\section*{Appendix: Response of the oxygen-vacancy content of doped zirconia to its composition}

\subsection*{Premises and result}

Consider a model oxide film with two anion sites per cation site. All cation sites are filled, dopants substitute for Zr, and there are no interstitials, excess electrons or holes. The ions carry fixed charges (Zr$^{4+}$, Y$^{3+}$, O$^{2-}$), so oxygen vacancies provide full ionic compensation. Let $f$ be the vacant fraction of anion sites and $\bar q\le 4$ the mean cation charge in elementary charges. With $2(1-f)$ oxygen ions per cation, neutrality requires $\bar q=4(1-f)$, or
\begin{equation}
f=\frac{4-\bar q}{4}.
\label{eq:neutral}
\end{equation}
A trivalent dopant M at cation fraction $x$ gives $\bar q=4-x$ and the formula Zr$_{1-x}$M$_x$O$_{2-x/2}$. If $y$ is the mole fraction of M$_2$O$_3$, one mole of (ZrO$_2$)$_{1-y}$(M$_2$O$_3$)$_y$ contains $1+y$ moles of cations, of which $2y$ are dopants. Hence
\begin{equation}
x=\frac{2y}{1+y},\qquad f=\frac{x}{4}=\frac{y}{2(1+y)}.
\label{eq:vacancy}
\end{equation}

\subsection*{Question}

ZrO$_2$ with $y_0=3$~mol\% Y$_2$O$_3$ has $x_0=5.83$\% and $f_0=1.46$\%. Under the same premises, how does $f$ respond to each separate change?
\begin{enumerate}
\item[(a)] The mole fraction of Y$_2$O$_3$ is doubled.
\item[(b)] The film is made with the same mole percentage of YO$_{3/2}$ instead of Y$_2$O$_3$.
\item[(c)] CaO, containing Ca$^{2+}$, replaces Y$_2$O$_3$ mole for mole.
\item[(d)] Ta$^{5+}$ replaces Zr on a fraction $z=2$\% of all cation sites.
\item[(e)] Hf$^{4+}$ replaces all Zr, and La$^{3+}$ all Y.
\end{enumerate}

\subsection*{Prediction by reasoning}

Each Y$_2$O$_3$ unit brings four anion sites and three oxygen ions, hence one vacancy; each ZrO$_2$ unit brings two filled sites.

In (a) the vacancies per mole of oxide double, but the sites also increase, so $f$ rises by a factor slightly below two. In (b) the vacancies halve while the sites decrease slightly, so $f$ falls by slightly less than half. In (c) each CaO unit brings one vacancy, as Y$_2$O$_3$ did, but two sites instead of four, so $f$ rises by a few percent of its value. In (d) each Ta ion cancels the charge deficit of one Y ion; there is about one Ta for three Y, so $f$ falls by about a third. In (e) no charge changes, and neither does $f$.

\subsection*{Calculation}

Case (a) follows from Eq.~\eqref{eq:vacancy} with $y=2y_0$. In cases (b) to (e) the deficit $4-\bar q$ in Eq.~\eqref{eq:neutral} is $y_0$, $2y_0$, $x_0-z$ and $x_0$, respectively. Thus $f_e=f_0$ and
\begin{equation}
\frac{f_a}{f_0}=\frac{2(1+y_0)}{1+2y_0},\qquad
\frac{f_b}{f_0}=\frac{1+y_0}{2},\qquad
\frac{f_c}{f_0}=1+y_0,\qquad
\frac{f_d}{f_0}=1-\frac{z}{x_0}.
\label{eq:ratios}
\end{equation}
The values from Eq.~\eqref{eq:ratios} confirm the predicted signs and sizes:

\begin{center}
\begin{tabular}{lcc}
\hline
Change & $f$ (\%) & $f/f_0-1$ (\%) \\
\hline
(a) doubled Y$_2$O$_3$ & 2.83 & $+94.3$ \\
(b) YO$_{3/2}$ basis & 0.750 & $-48.5$ \\
(c) CaO & 1.50 & $+3.0$ \\
(d) added Ta & 0.956 & $-34.3$ \\
(e) Hf and La & 1.46 & $0$ \\
\hline
\end{tabular}
\end{center}

By Eq.~\eqref{eq:vacancy}, doubling $f$ requires $y=2y_0/(1-y_0)=6.19$~mol\%. The result for (d) holds for $z\le x_0$: the vacancies vanish at $z=x_0$, and beyond it neutrality cannot be met under the stated premises.

Compared with Y$_2$O$_3$ at the same mole fraction $y$ of dopant oxide, CaO gives a slightly larger vacant fraction $f$ and YO$_{3/2}$ a little over half as much, throughout the plotted range. Ta at a fixed $z=2$\% instead shifts the Y$_2$O$_3$ curve down by the constant $z/4$, so that the vacancies vanish at $y=1.01$~mol\%. Cases (b) to (e) are read at the line $y_0=3$~mol\%, and case (a) on the Y$_2$O$_3$ curve at $2y_0$.

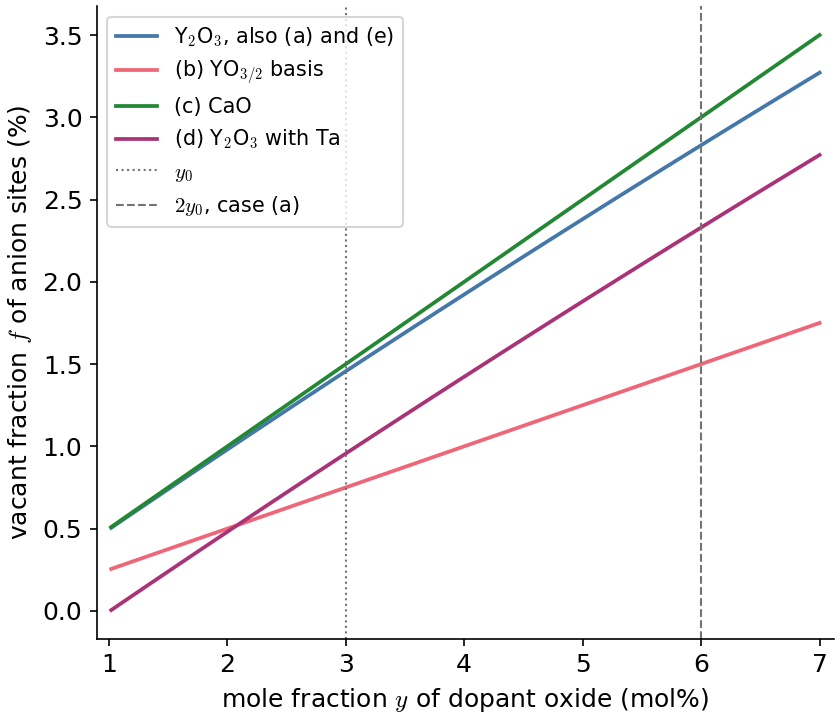

